# Sustaining a cathode fall with a linear field: margin comments

**1. At the statement of the result.** A plane cathode lies at $x=0$, and the cathode fall ends at $x=d$. The gas has pressure $p$ at a fixed temperature, and $V>0$ is the voltage across the fall. Let $E$ be the magnitude of the field, which points towards the cathode, so that electrons move towards larger $x$. The two inputs are

$$E(x)=\frac{V}{d}\left(2-\frac{2x}{d}\right),\qquad \alpha(x)=A\,p\,\exp\!\left(-\frac{Bp}{E(x)}\right),$$

where $\alpha$ is the number of ionisations per electron and unit length, and $A$ and $B$ are positive constants of the gas. At $x=d$, $\alpha$ takes its limit, zero. Each ion that reaches the cathode releases $\gamma$ electrons on average. With $\Lambda=\ln(1+1/\gamma)$, the fall sustains itself when

$$A\,pd\;E_2\!\left(\frac12\,\frac{B\,pd}{V}\right)=\Lambda,\qquad E_n(b)=\int_1^\infty\frac{e^{-bt}}{t^n}\,dt .$$

The lowest voltage that meets this condition, and the product $pd$ at which it occurs, are

$$V_{\min}=c_V\,\frac{B}{A}\,\Lambda,\qquad (pd)_{\min}=c_X\,\frac{\Lambda}{A},$$

with $c_V=$ 3.02 and $c_X=$ 3.68. The subscript on $pd$ marks the place of the voltage minimum, not a smallest value of $pd$.

**2. At the form of the field.** The voltage is the area under the field:

$$\int_0^d\frac{V}{d}\left(2-\frac{2x}{d}\right)dx=\frac{V}{d}\left[2x-\frac{x^2}{d}\right]_0^d=V .$$

The mean field is therefore $V/d$, and the field at the cathode is twice the mean. The component along $x$ is $-E$, and its derivative is uniform. Gauss's law then gives a uniform positive charge density $\rho=2\varepsilon_0V/d^2$.

**3. At the argument of $E_2$.** Write

$$s=1-\frac xd,\qquad X=pd,\qquad b=\frac12\,\frac{BX}{V}.$$

Then $Bp/E=b/s$. The number $b$ is the value of $Bp/E$ at the cathode, where $s=1$. Both routes below use these symbols.

## First route: avalanche generations and a parametric curve

**4. At “sustainment requires”.** Let $n(x)$ be the expected number of electrons that cross the plane $x$ in the avalanche of one electron released at the cathode. In a layer $dx$ each electron makes $\alpha\,dx$ new ones, so

$$\frac{dn}{dx}=\alpha n,\qquad n(0)=1,\qquad n(d)=e^{G},\qquad G=\int_0^d\alpha\,dx .$$

Each ionisation adds one electron and one ion. The avalanche thus leaves $e^G-1$ ions, which return to the cathode and release $\gamma(e^G-1)$ electrons. This is the expected size of the next generation per electron of the present one. The expected size stays constant from generation to generation when

$$\gamma\left(e^G-1\right)=1\quad\Longleftrightarrow\quad G=\ln\!\left(1+\frac1\gamma\right)=\Lambda .$$

The subtraction of 1 removes the starting electron, which left no ion in the gas.

**5. At the appearance of $E_2$.** Since $dx=-d\,ds$, the exponent is

$$G=AX\int_0^1e^{-b/s}\,ds .$$

Put $t=1/s$, so that $ds=-dt/t^2$. The limits $s=0$ and $s=1$ become $t=\infty$ and $t=1$, and

$$G=AX\int_1^\infty\frac{e^{-bt}}{t^2}\,dt=AX\,E_2(b).$$

The power $t^{-2}$ comes from the Jacobian of $t=1/s$. With $G=\Lambda$ this is the stated condition.

**6. At “its minimum”: removing the implicit voltage.** The voltage sits inside $E_2$, but $b$ can serve as the parameter of the curve. The condition and the definition of $b$ give

$$X(b)=\frac{\Lambda}{A\,E_2(b)},\qquad V(b)=\frac{BX}{2b}=\frac{B\Lambda}{A}\,\frac{1}{2b\,E_2(b)} .$$

As $b$ runs from 0 to infinity, $E_2$ falls strictly from 1 to 0. Every $X>\Lambda/A$ therefore belongs to one $b$ and one voltage, and no finite voltage sustains the fall for $X\le\Lambda/A$. The minimum of $V$ is the maximum of $b\,E_2(b)$.

**7. At the derivative.** Differentiation under the integral gives $E_2'=-E_1$. Integration by parts gives

$$E_2(b)=\left[-\frac{e^{-bt}}{t}\right]_1^\infty-b\int_1^\infty\frac{e^{-bt}}{t}\,dt=e^{-b}-b\,E_1(b).$$

Together they yield

$$\frac{d}{db}\bigl(bE_2\bigr)=E_2-bE_1=e^{-b}-2bE_1=e^{-b}\bigl[1-2q(b)\bigr],\qquad q(b)=b\,e^{b}E_1(b).$$

**8. At “minimum” rather than “stationary point”.** The substitution $u=bt$ gives $E_1(b)=\int_b^\infty e^{-u}u^{-1}du$. With $u=b+v$,

$$q(b)=\int_0^\infty e^{-v}\,\frac{b}{b+v}\,dv .$$

For every $v>0$ the fraction $b/(b+v)$ rises strictly with $b$, from 0 towards 1. Hence $q$ rises strictly from 0 to 1 and passes $1/2$ once, at a value $b_*$. The derivative of $bE_2$ is positive below $b_*$ and negative above it. The stationary point is the single maximum of $bE_2$ and so the global minimum of $V$. Its equation is

$$2b_*\,e^{b_*}E_1(b_*)=1,$$

with the root $b_*=$ 0.610.

**9. At the two numerical coefficients.** At $b_*$ the product $b_*E_1(b_*)$ equals $e^{-b_*}/2$. The identity in comment 7 then gives $E_2(b_*)=e^{-b_*}/2$ as well. Insertion in comment 6 gives

$$c_X=\frac{1}{E_2(b_*)}=2e^{b_*},\qquad c_V=\frac{1}{2b_*E_2(b_*)}=\frac{e^{b_*}}{b_*}.$$

Their values are $c_X=$ 3.68 and $c_V=$ 3.02. Both coefficients follow from one root, and they are linked by $c_X=2b_*c_V$.

## Second route: steady fluxes and the largest exponent at fixed voltage

**10. At “sustainment”, read as a boundary-value problem.** Let $J_e$ be the electron flux away from the cathode and $J_i$ the ion flux towards it, both counted as positive. In the steady state, the continuity equations are

$$\frac{dJ_e}{dx}=\alpha J_e,\qquad \frac{dJ_i}{dx}=-\alpha J_e .$$

The second sign is negative because the ion flux along $+x$ is $-J_i$, and the divergence of that flux is the source $\alpha J_e$. The boundary conditions are $J_e(0)=\gamma J_i(0)$ and $J_i(d)=0$.

Take $\tau(x)=\int_0^x\alpha\,dx'$ as the coordinate. The equations then have constant coefficients:

$$\frac{d}{d\tau}\begin{pmatrix}J_e\\J_i\end{pmatrix}=M\begin{pmatrix}J_e\\J_i\end{pmatrix},\qquad M=\begin{pmatrix}1&0\\-1&0\end{pmatrix},\qquad M^2=M .$$

Because $M^2=M$, the exponential series sums to $e^{M\tau}=1+(e^\tau-1)M$. With $G=\tau(d)$, the lower component at $x=d$ is

$$J_i(d)=J_i(0)-\left(e^G-1\right)J_e(0)=J_i(0)\left[1-\gamma\left(e^G-1\right)\right].$$

If $J_i(0)=0$, both fluxes vanish everywhere. A discharge with nonzero fluxes therefore needs a zero bracket, which means $G=\Lambda$.

**11. At the integral, without the substitution $t=1/s$.** The exponent is $G=AX\,F(b)$ with

$$F(b)=\int_0^1e^{-b/s}\,ds .$$

For $b\ge b_0>0$ the functions $s^{-n}e^{-b/s}$ are bounded on $0<s<1$ by $s^{-n}e^{-b_0/s}$, which is integrable. Differentiation under the integral is therefore allowed, and

$$F''(b)=\int_0^1\frac{e^{-b/s}}{s^2}\,ds=\frac1b\int_0^1\frac{d}{ds}\left(e^{-b/s}\right)ds=\frac{e^{-b}}{b}.$$

The exponent thus obeys a differential equation with an elementary source. Two conditions at infinity fix the solution. First, $0<F\le e^{-b}$. Second, for $b\ge1$ the integrand of $-F'=\int_0^1s^{-1}e^{-b/s}ds$ rises with $s$ up to $s=1$, so $0<-F'\le e^{-b}$. Both $F$ and $F'$ vanish at infinity, and two integrations inward give

$$F'(b)=-\int_b^\infty\frac{e^{-u}}{u}\,du,\qquad F(b)=\int_b^\infty(u-b)\frac{e^{-u}}{u}\,du=e^{-b}+b\,F'(b).$$

The function $E_2$ has $E_2''(b)=\int_1^\infty e^{-bt}dt=e^{-b}/b$, and $E_2$ and $E_2'$ also vanish at infinity. The solution with these conditions is unique, so $F=E_2$. The equation $G=\Lambda$ is again the stated condition.

**12. At the minimum, with the voltage held fixed.** For a given $V$, vary $X$ and ask how large $G$ can become. Since $b$ is proportional to $X$ at fixed $V$,

$$\left(\frac{\partial G}{\partial X}\right)_V=A\left(F+bF'\right)=A\int_0^1\left(1-\frac bs\right)e^{-b/s}\,ds .$$

The weight $e^{-b/s}$ is proportional to $\alpha$, and $b/s$ is $Bp/E$. The stationary point therefore has a local meaning:

$$\left\langle\frac{Bp}{E}\right\rangle_\alpha=\frac{\int_0^d\alpha\,(Bp/E)\,dx}{\int_0^d\alpha\,dx}=1 .$$

More distance lengthens the path and lowers the field. At the optimum, the two effects on $G$ cancel.

**13. At the uniqueness of that optimum.** Write $X=2bV/B$, so that $G=(2AV/B)\,bF(b)$. With $y=\ln b$ and $z=\ln s$,

$$bF(b)=\int_{-\infty}^0\exp\!\left(y+z-e^{\,y-z}\right)dz .$$

The exponent is a linear function minus a convex function of $y-z$, so it is jointly concave in $y$ and $z$. The range $z<0$ is convex. Prékopa's theorem states that integrating a jointly log-concave function over one variable leaves a log-concave function. Hence $\ln(bF)$ is a concave function of $\ln b$.

Since $0<bF\le b\,e^{-b}$, the product tends to zero at both ends of $0<b<\infty$, and a maximum exists. The maximisers of a concave function form an interval. The equation $F''=e^{-b}/b$ makes $F$ analytic for $b>0$, so an interval of more than one point would make $bF$ constant throughout. The two limits exclude this, and one maximiser $b_*$ remains.

**14. At the final voltage.** At $b_*$ the stationarity condition reads $bF'=-F$. With $F=e^{-b}+bF'$ it becomes

$$F(b_*)=\frac{e^{-b_*}}{2}.$$

The largest exponent at voltage $V$ is therefore

$$G_{\max}(V)=\frac{2AV}{B}\,b_*F(b_*)=\frac{AV}{B}\,b_*e^{-b_*}.$$

If this is less than $\Lambda$, no $X$ sustains the fall. The lowest sustaining voltage makes it equal to $\Lambda$:

$$V_{\min}=\frac{e^{b_*}}{b_*}\,\frac BA\,\Lambda,\qquad (pd)_{\min}=\frac{2b_*V_{\min}}{B}=2e^{b_*}\,\frac{\Lambda}{A}.$$

The root of $F(b)=e^{-b}/2$ is 0.610, and the coefficients are 3.02 and 3.68, as in the first route.

## What each route assumes

**15. At the premises held in common.** Both routes take a plane geometry, the prescribed linear field and an $\alpha/p$ that depends on the local $E/p$ alone. The constants $A$, $B$ and $\gamma$ do not change with $V$, $p$ or $d$. Electrons are released at the cathode by ions alone, and ionisation by electrons is the sole volume process. Every ion made in the fall reaches the cathode, and no ion enters from $x>d$.

**16. At the premises of the first route.** Comment 4 assumes that an avalanche can be followed by expected numbers and that successive generations see the same field. It asks for a constant expected generation size and needs no steady flux profile. The minimum is found along the sustainment curve, with $b$ as parameter. The proof of uniqueness uses the integral for $q(b)$.

**17. At the premises of the second route.** The second route assumes steady fluxes that obey one-dimensional continuity equations. The absence of ions from beyond the fall enters as $J_i(d)=0$. No generations are counted. The minimum is found at fixed voltage, and its uniqueness rests on Prékopa's theorem and the analyticity of $F$.

## Comments on a model air discharge with a copper cathode

**18. At the insertion of numbers.** Take a model of air in front of a copper cathode with the given $\gamma=$ 0.01 and a given pressure of 100 Pa. The gas constants are assumed to be $A=$ 10 Pa⁻¹ m⁻¹ and $B=$ 250 V Pa⁻¹ m⁻¹. The numbers that follow from them belong to this model, not to measured air or copper.

The logarithm is $\Lambda=$ 4.62. The minimum voltage is 348 V at $pd=$ 1.70 Pa m, which gives $d=$ 17.0 mm. The uniform charge density $2\varepsilon_0V/d^2$ then corresponds to an excess of 1.33 × 10⁸ singly charged ions per cm³ over electrons.

**19. At the shape of the curve around the minimum.** For a chosen $X$, solve $E_2(b)=\Lambda/(AX)$ for $b$ and then use $V=BX/(2b)$. The model gives:

| $pd/(pd)_{\min}$ | $pd$ (Pa m) | $b$ | $V$ (V) |
|---|---|---|---|
| 0.5 | 0.849 | 0.226 | 469 |
| 1 | 1.70 | 0.610 | 348 |
| 2 | 3.40 | 1.06 | 400 |
| 4 | 6.80 | 1.55 | 547 |

The voltage rises on both sides of the minimum. The left branch ends at $pd=\Lambda/A=$ 0.462 Pa m, where the required voltage diverges.

**20. At the comparison with a uniform field.** For $E=V/d$ and the same constants, the condition is $AX\,e^{-BX/V}=\Lambda$, so

$$V=\frac{BX}{\ln(AX/\Lambda)},\qquad \frac{dV}{dX}=B\,\frac{\ln(AX/\Lambda)-1}{\ln^2(AX/\Lambda)} .$$

The minimum lies at $X=e\Lambda/A$ and has the voltage $eB\Lambda/A$. There $Bp/E=1$ at every point, which is the uniform case of $\langle Bp/E\rangle_\alpha=1$. The linear field raises the minimum voltage by the factor $c_V/e=$ 1.11. At its own minimum, the linear field has $E/p=B/b_*$ at the cathode, or 1.64 $B$, while its mean field gives $V/(pd)=B/(2b_*)$, or 0.820 $B$.

The linear field needs more voltage than the uniform field at small $pd$ but less at large $pd$, and the two curves cross to the right of both minima. Plotted is the sustaining voltage against $pd$ for the model discharge, with $\gamma=$ 0.01, $A=$ 10 Pa⁻¹ m⁻¹ and $B=$ 250 V Pa⁻¹ m⁻¹ held fixed.

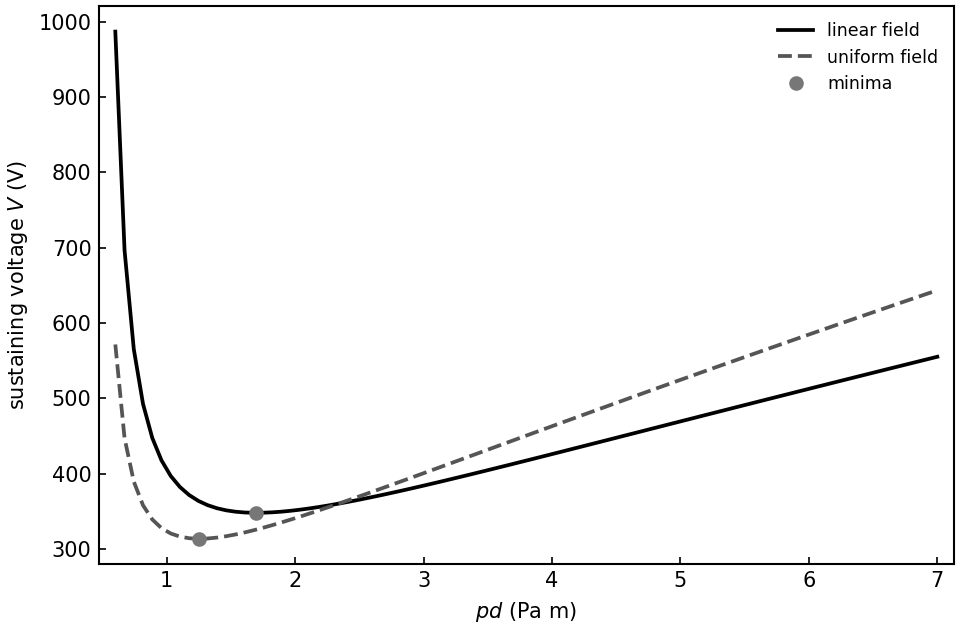

**21. At the part played by the weak-field half.** With $s=r/2$, the half of the fall farther from the cathode contributes

$$\int_0^{1/2}e^{-b/s}\,ds=\frac12\int_0^1e^{-2b/r}\,dr=\frac12E_2(2b).$$

At the minimum, the half next to the cathode therefore supplies the fraction $1-E_2(2b_*)/[2E_2(b_*)]=$ 0.801 of the exponent $G$. This is a share of $\int\alpha\,dx$, not of the number of ionisations, since the latter also carries the growing factor $n(x)$.

**22. At the dependence on the cathode.** The yield $\gamma$ enters through $\Lambda$ alone, while $b_*$ contains no constant of the gas or the cathode. At fixed $A$ and $B$, $V_{\min}$ and $(pd)_{\min}$ scale by the same factor when $\gamma$ changes. Doubling the model's $\gamma$ multiplies both by 0.852, and the minimum voltage becomes 297 V. The ratio $V_{\min}/(pd)_{\min}=B/(2b_*)$ remains unchanged.